# Templeton scattering at forbidden reflections

**Student:** A twofold screw axis puts a second atom half a period above the first, so at $00l$ with odd $l$ their waves cancel. The atoms are of the same element. How can anything be left?

**Lecturer:** The cancellation needs equal amplitudes. The screw rotates the atom's surroundings as well as shifting them, so if the response depends on the direction of the electric field, the two amplitudes can differ. What is left at such a forbidden reflection is Templeton scattering. We will derive it first by adding site tensors, and then from the symmetry of the amplitude, with no atoms in the argument.

**Student:** Phases decide the outcome, so fix the signs first.

**Lecturer:** Take linear, elastic scattering by a periodic crystal, with amplitudes counted per cell. Waves are $\mathbf e\,e^{i(\mathbf k\cdot\mathbf r-\omega t)}$, primes mark the outgoing wave, and $\mathbf Q=\mathbf k-\mathbf k'$, so a scatterer at $\mathbf r$ carries the phase $e^{i\mathbf Q\cdot\mathbf r}$. The axes are right-handed, with $z$ along the screw axis and period $c$ along it. At $00l$ we have $\mathbf Q=(2\pi l/c)\hat{\mathbf z}$ and $\sin\theta=l\lambda/2c$, with wavelength $\lambda$ and $0<\theta<\pi/2$.

The azimuth $\psi$ runs counterclockwise about $z$, from the $x$ axis to the scattering plane. With $\mathbf u=(\cos\psi,\sin\psi,0)$ and $\mathbf v=(-\sin\psi,\cos\psi,0)$, the beam directions are

$$\hat{\mathbf k}=\cos\theta\,\mathbf u+\sin\theta\,\hat{\mathbf z},\qquad \hat{\mathbf k}'=\cos\theta\,\mathbf u-\sin\theta\,\hat{\mathbf z}.\tag{1}$$

The polarisations are $\boldsymbol\sigma=\boldsymbol\sigma'=\mathbf v$ and

$$\boldsymbol\pi=\hat{\mathbf k}\times\mathbf v=\cos\theta\,\hat{\mathbf z}-\sin\theta\,\mathbf u,\qquad \boldsymbol\pi'=\hat{\mathbf k}'\times\mathbf v=\cos\theta\,\hat{\mathbf z}+\sin\theta\,\mathbf u.\tag{2}$$

In an amplitude $A_{\sigma\pi}$ the incident polarisation stands first. Intensities are $|A|^2$, with common factors dropped.

## First route: adding site tensors

**Lecturer:** Let each atom scatter once, through an electric dipole transition in and out (E1–E1). Its amplitude is $\mathbf e'^*\cdot T\mathbf e$, where $T$ is a complex symmetric tensor that depends on the photon energy but not on the beam directions.

A space-group operation $\mathbf r\to R\mathbf r+\mathbf t$ turns both the field $\mathbf E$ and the induced dipole, which is proportional to $T\mathbf E$. The image atom therefore answers $R\mathbf E$ with $RT\mathbf E$, and its tensor is $RTR^{-1}$. Summing over the equivalent atoms of a cell gives

$$A=\mathbf e'^*\cdot F\mathbf e,\qquad F=\sum_j R_jTR_j^{-1}\,e^{i\mathbf Q\cdot\mathbf r_j}.\tag{3}$$

Inequivalent sets of atoms add further sums of this form.

**Student:** Then why doesn't the anisotropy spoil every extinction?

**Lecturer:** A centring translation $\boldsymbol\tau$ has $R=1$, so it repeats each atom with the same tensor. The whole of $F$ then contains the scalar factor $\sum_{\boldsymbol\tau}e^{i\mathbf Q\cdot\boldsymbol\tau}$, with $\boldsymbol\tau=0$ included, just as for isotropic atoms. For body centring this is $1+(-1)^{h+k+l}$. Where it vanishes, every component of $F$ vanishes.

For a $2_1$ axis, however, $R=\mathrm{diag}(-1,-1,1)$ and the partner lies $c/2$ higher. Conjugation by $R$ reverses the components with a single index $z$ and keeps the others. At odd $l$ a pair whose first atom has height $z_0$ contributes $e^{2\pi ilz_0/c}$ times

$$T-RTR^{-1}=2\begin{pmatrix}0&0&T_{xz}\\0&0&T_{yz}\\T_{xz}&T_{yz}&0\end{pmatrix}.\tag{4}$$

Every atom belongs to such a pair, so only $F_{xz}=F_{zx}$ and $F_{yz}=F_{zy}$ survive. An isotropic $T$ has neither component, which restores the ordinary extinction.

**Student:** A glide plane involves no rotation. Does it behave like centring?

**Lecturer:** It involves a reflection, which also acts on $T$. Take $M=\mathrm{diag}(1,-1,1)$ with a translation $c/2$ along $z$. At $h0l$ the vector $\mathbf Q$ has no $y$ component, so the partner's relative phase is $(-1)^l$. For odd $l$ the pair gives $T-MTM^{-1}$, whose nonzero entries are $2T_{xy}$, $2T_{yz}$ and their transposes.

**Student:** Those entries could themselves be zero.

**Lecturer:** Yes, so screw and glide extinctions *can* be lifted, but need not be. If the atoms in (4) lie on mirror planes perpendicular to $z$, site symmetry forces $T_{xz}=T_{yz}=0$ and the reflection stays absent.

**Student:** Now turn the tensor into intensities.

**Lecturer:** Write $F_{uv}=\mathbf u\cdot F\mathbf v$ and so on. Inserting (2) in (3) gives, for any $F$,

$$\begin{aligned}A_{\sigma\sigma}&=F_{vv},\\A_{\sigma\pi}&=\cos\theta\,F_{zv}+\sin\theta\,F_{uv},\\A_{\pi\sigma}&=\cos\theta\,F_{vz}-\sin\theta\,F_{vu},\\A_{\pi\pi}&=\cos^2\theta\,F_{zz}-\sin^2\theta\,F_{uu}+\sin\theta\cos\theta\,(F_{uz}-F_{zu}).\end{aligned}\tag{5}$$

By (4), $F_{uu}$, $F_{vv}$, $F_{uv}$ and $F_{zz}$ are zero. The last bracket vanishes because $F$ is symmetric. Hence

$$A_{\sigma\sigma}=A_{\pi\pi}=0,\qquad A_{\sigma\pi}=A_{\pi\sigma}=\cos\theta\,(F_{yz}\cos\psi-F_{xz}\sin\psi).\tag{6}$$

If $F_{xz}$ is the single nonzero component, as for one pair of atoms on twofold axes along $y$, then

$$I_{\sigma\pi}=|F_{xz}|^2\cos^2\theta\,\sin^2\psi.\tag{7}$$

**Student:** Can't I remove $F_{yz}$ in every case by turning the axes?

**Lecturer:** You can if the two components have a real ratio. In general

$$I_{\sigma\pi}=\cos^2\theta\left[|F_{xz}|^2\sin^2\psi+|F_{yz}|^2\cos^2\psi-\mathrm{Re}(F_{xz}F_{yz}^*)\sin2\psi\right].$$

If the ratio is not real, the two terms of the amplitude in (6) cannot cancel at any $\psi$, and the intensity has no zero.

**Student:** And at fixed $l$ I cannot change $\theta$ without changing the photon energy.

**Lecturer:** Correct. The factor $\cos^2\theta$ is geometric, and it multiplies $|F_{xz}|^2$ taken at the energy in use.

## Second route: symmetry of the amplitude

**Student:** Those zeros might be an artefact of cutting the crystal into atoms with a tensor each.

**Lecturer:** Then discard the atoms. Let $A(\mathbf k',\mathbf e';\mathbf k,\mathbf e)$ be the amplitude of the crystal, and move the entire experiment by a space-group operation. The crystal is unchanged. The incident wave becomes $R\mathbf e\,e^{iR\mathbf k\cdot(\mathbf r-\mathbf t)}$, and the outgoing wave changes likewise. Collecting the two constant phases gives

$$A(R\mathbf k',R\mathbf e';R\mathbf k,R\mathbf e)=e^{i(R\mathbf Q)\cdot\mathbf t}\,A(\mathbf k',\mathbf e';\mathbf k,\mathbf e).\tag{8}$$

For a centring translation the same experiment stands on both sides. Thus $A=e^{i\mathbf Q\cdot\boldsymbol\tau}A$, and $A=0$ whenever that phase differs from one, for all polarisations.

**Student:** The glide also gives a minus sign in (8). Why doesn't that force a zero?

**Lecturer:** Because the operation also acts on the beams. Take the scattering plane parallel to the glide plane, at a reflection where the phase is $-1$. The wave vectors and the two $\pi$ vectors are unchanged, while the $\sigma$ vector reverses. So (8) reads $A_{\sigma\sigma}=-A_{\sigma\sigma}$ and $A_{\pi\pi}=-A_{\pi\pi}$, but $-A_{\sigma\pi}=-A_{\sigma\pi}$. The crossed channel is left free.

A screw $n_p$ is a counterclockwise turn by $2\pi/n$ with a shift $pc/n$ along $z$. At $00l$ it carries the experiment at $\psi$ into the one at $\psi+2\pi/n$, so in each channel

$$A(\psi+2\pi/n)=e^{2\pi ilp/n}A(\psi).\tag{9}$$

Expand $A(\psi)=\sum_m a_me^{im\psi}$. Comparing coefficients shows that $a_m$ vanishes unless

$$m\equiv lp\pmod n.\tag{10}$$

An amplitude independent of azimuth has $m=0$ alone, and (10) is then the ordinary extinction rule. For $2_1$ at odd $l$, the rule admits the odd harmonics, and $A(\psi+\pi)=-A(\psi)$.

**Student:** That makes $A_{\sigma\sigma}$ odd. It doesn't make it zero.

**Lecturer:** Add the premise of reciprocity, that exchanging source and detector leaves the amplitude unchanged:

$$A(\mathbf k',\mathbf e';\mathbf k,\mathbf e)=A(-\mathbf k,\mathbf e^*;-\mathbf k',\mathbf e'^*).\tag{11}$$

Advancing $\psi$ by $\pi$ reverses $\mathbf u$ and $\mathbf v$. By (1), the reversed beams are therefore those of the opposite azimuth: $-\mathbf k'(\psi)=\mathbf k(\psi+\pi)$ and $-\mathbf k(\psi)=\mathbf k'(\psi+\pi)$. By (2), the same advance exchanges $\boldsymbol\pi$ with $\boldsymbol\pi'$ and reverses $\boldsymbol\sigma$. Reciprocity becomes

$$A_{\sigma\sigma}(\psi)=A_{\sigma\sigma}(\psi+\pi),\quad A_{\pi\pi}(\psi)=A_{\pi\pi}(\psi+\pi),\quad A_{\sigma\pi}(\psi)=-A_{\pi\sigma}(\psi+\pi).$$

The screw demands a sign change under that advance. Both demands together give $A_{\sigma\sigma}=A_{\pi\pi}=0$ and $A_{\sigma\pi}=A_{\pi\sigma}$.

**Student:** You still have infinitely many odd harmonics in the crossed channel.

**Lecturer:** Now add the dipole premise: at fixed $\mathbf Q$ and energy, the amplitude is a bilinear function $B(\mathbf e'^*,\mathbf e)$ with no other dependence on the beam directions. The vector $\hat{\mathbf z}$ carries the harmonic $m=0$, while $\mathbf u$ and $\mathbf v$ carry $m=\pm1$. Two polarisation vectors can thus supply at most $|m|=2$. In

$$A_{\sigma\pi}=\cos\theta\,B(\hat{\mathbf z},\mathbf v)+\sin\theta\,B(\mathbf u,\mathbf v),$$

the second term contains $m=0,\pm2$, all excluded by (10). The first is linear in $\mathbf v$. With the constants $b_x=B(\hat{\mathbf z},\hat{\mathbf x})$ and $b_y=B(\hat{\mathbf z},\hat{\mathbf y})$,

$$A_{\sigma\pi}=\cos\theta\,(b_y\cos\psi-b_x\sin\psi).\tag{12}$$

This is (6), with $b_x$ and $b_y$ in the places of $F_{xz}$ and $F_{yz}$. Setting $b_y=0$ gives the law $\cos^2\theta\sin^2\psi$ again.

The counting also identifies screw extinctions that dipole scattering cannot lift. For $6_1$ at $003$, rule (10) requires $|m|\ge3$, so that reflection stays absent whatever the anisotropy.

## Both routes on a threefold screw

**Student:** A $2_1$ axis has no hand. Can the forbidden $001$ reflection distinguish $3_1$ from $3_2$?

**Lecturer:** Take a quartz-type model with three resonant atoms per cell, on the twofold axes of $P3_121$ or $P3_221$. Label these groups $s=+1$ and $s=-1$. Inversion turns one crystal into the other and leaves $T$ unchanged, so one tensor serves for both. Atom $j=0,1,2$ is turned by $\varphi_j=2\pi j/3$ and lies at height $sjc/3$.

Put the twofold axis of atom $0$ along $x$, so that $T_{xy}=T_{xz}=0$. Define $D=(T_{xx}-T_{yy})/2$ and $G=T_{yz}$. A turn by $\varphi$ changes $D$ to $D\cos2\varphi$, the $xy$ entry to $D\sin2\varphi$, and the $xz$ and $yz$ entries to $-G\sin\varphi$ and $G\cos\varphi$. The parts independent of $\varphi$ cancel under the phases $e^{is\varphi_j}$, and (3) gives

$$F=\frac32\begin{pmatrix}D&-isD&-isG\\-isD&-D&G\\-isG&G&0\end{pmatrix}.$$

With $X=\tfrac32De^{-2is\psi}$ and $Y=\tfrac32Ge^{is\psi}$, equations (5) become

$$\begin{aligned}A_{\sigma\sigma}&=-X,&A_{\sigma\pi}&=Y\cos\theta-isX\sin\theta,\\A_{\pi\pi}&=-X\sin^2\theta,&A_{\pi\sigma}&=Y\cos\theta+isX\sin\theta.\end{aligned}$$

The second route predicts the same harmonics: $m\equiv s\pmod3$ with $|m|\le2$ leaves $m=s$ and $m=-2s$.

**Student:** But the hand sits in phases, and I don't know the phases of $D$ and $G$.

**Lecturer:** Use circular polarisation, $\mathbf e=(\boldsymbol\sigma+i\eta\boldsymbol\pi)/\sqrt2$, where helicity $\eta=+1$ means that the field turns counterclockwise about $\hat{\mathbf k}$. With $g=1+\eta s\sin\theta$, the outgoing $\sigma$ and $\pi$ amplitudes are $(-gX+i\eta Y\cos\theta)/\sqrt2$ and $(Y\cos\theta-isgX\sin\theta)/\sqrt2$. Add their squared moduli and use $g(1-\eta s\sin\theta)=\cos^2\theta$:

$$I_\eta=\frac94\left[\tfrac12|D|^2g^2(1+\sin^2\theta)+|G|^2\cos^2\theta-\eta\cos^3\theta\;\mathrm{Im}\!\left(DG^*e^{-3is\psi}\right)\right].$$

Averaging over $\psi$ removes the last term, and the unknown phases with it. The averages $\bar I_\eta$ have the asymmetry

$$\frac{\bar I_+-\bar I_-}{\bar I_++\bar I_-}=s\,\frac{2|D|^2\sin\theta\,(1+\sin^2\theta)}{|D|^2(1+\sin^2\theta)^2+2|G|^2\cos^2\theta}.\tag{13}$$

For any $D\neq0$, its sign is the hand $s$.

For numbers, take $c=$ 5.4047 Å, the compiled value for α-quartz (Sutter 2016), an assumed resonance at a photon energy of 1850 eV and an assumed ratio $|G/D|=$ 0.5. Then $\lambda=$ 6.70 Å and $\theta=$ 38.3°. In units of $|D|^2$, the model's mean intensity is 4.43 for $\eta=s$ and 0.571 for $\eta=-s$. Its asymmetry is 0.772 for $3_1$ and the negative of that for $3_2$.

The helicity that matches the hand is the brighter one at every azimuth in this model, and the two intensities oscillate in antiphase about their means, three times per turn. The curves show $I_\eta$ against $\psi$ at $001$ for $3_1$, with $\theta=$ 38.3° and the ratio $G/D=$ 0.5 taken real. Another relative phase of $D$ and $G$ would slide both curves along $\psi$ and leave the means where they are.

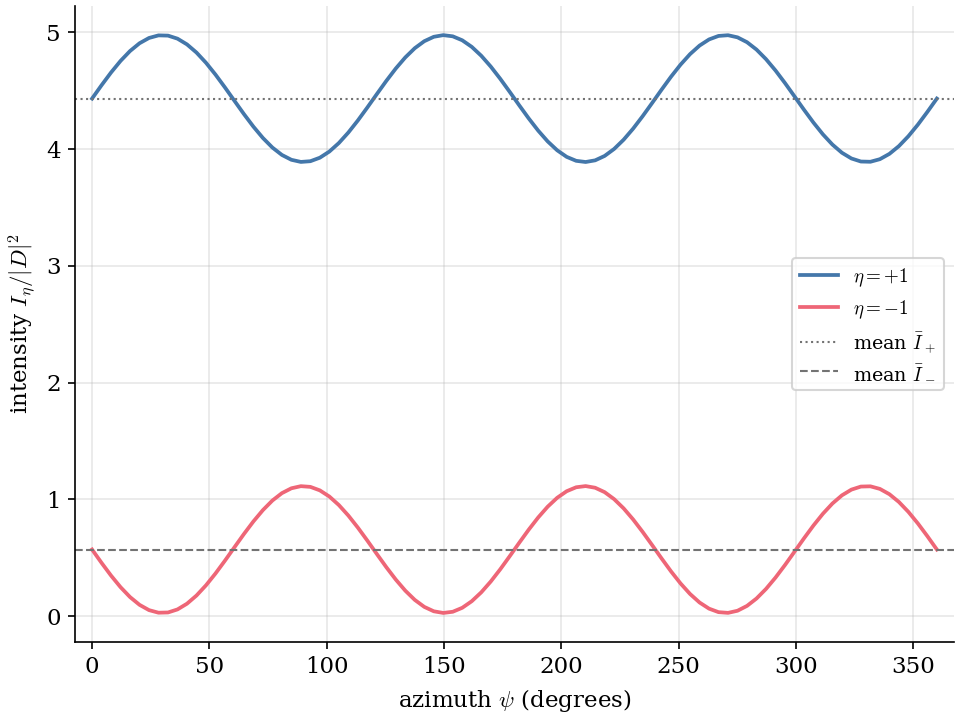

## What each route assumes

**Student:** The two routes agree. Are their premises the same ones under different names?

**Lecturer:** The first assumes from the start a periodic crystal, single scattering by atoms at fixed positions, and symmetric dipole tensors that follow the space group. In return it expresses $F$ through the site tensors and positions, as in (4).

The second assumes linear, elastic scattering and takes three further premises one at a time. Space-group invariance gives the centring extinctions and the harmonic rule (10). Reciprocity adds the vanishing of $\sigma\sigma$ and $\pi\pi$ for $2_1$ at odd $l$. The dipole premise adds the bound $|m|\le2$ and the form (12). This route leaves $b_x$ and $b_y$ undetermined, so it shows that a reflection is permitted without showing that it is present.

**Student:** The first route never mentioned reciprocity.

**Lecturer:** It entered as the symmetry of $T$. For a dipole amplitude, (11) says $\mathbf e'^*\cdot T\mathbf e=\mathbf e\cdot T\mathbf e'^*$ for all polarisations, which means that $T$ equals its transpose. Drop it, and give a pair at $z_0=0$ the antisymmetric part $T_{xz}=-T_{zx}=w$. Then $F_{uz}-F_{zu}=4w\cos\psi$, and (5) gives $A_{\pi\pi}=2w\sin2\theta\cos\psi$. The $\pi\pi$ zero is lost.

**Student:** And if I keep reciprocity but drop the dipole premise?

**Lecturer:** Give an atom at $z_0=0$ the quadrupole-type amplitude $(\mathbf e'^*\cdot U\hat{\mathbf k}')(\mathbf e\cdot U\hat{\mathbf k})$, which obeys (11). Let $U$ be symmetric with $U_{xy}=U_{xz}=1$ and its other independent entries zero. The atom's $\sigma\pi$ amplitude is

$$(\cos2\theta\cos\psi+\sin\theta\cos\theta\sin2\psi)(\cos\theta\cos2\psi-\sin\theta\sin\psi).$$

Its screw partner contributes the same expression at $\psi+\pi$, with a minus sign at odd $l$. The sum is

$$A_{\sigma\pi}=\cos\theta\left[(1-3\sin^2\theta)\cos\psi+\cos^2\theta\cos3\psi\right],$$

while $\sigma\sigma$ and $\pi\pi$ still vanish by the second route. The two zeros thus follow from the screw axis and reciprocity, whereas the law $\cos^2\theta\sin^2\psi$ rests on the dipole premise and a single surviving component as well.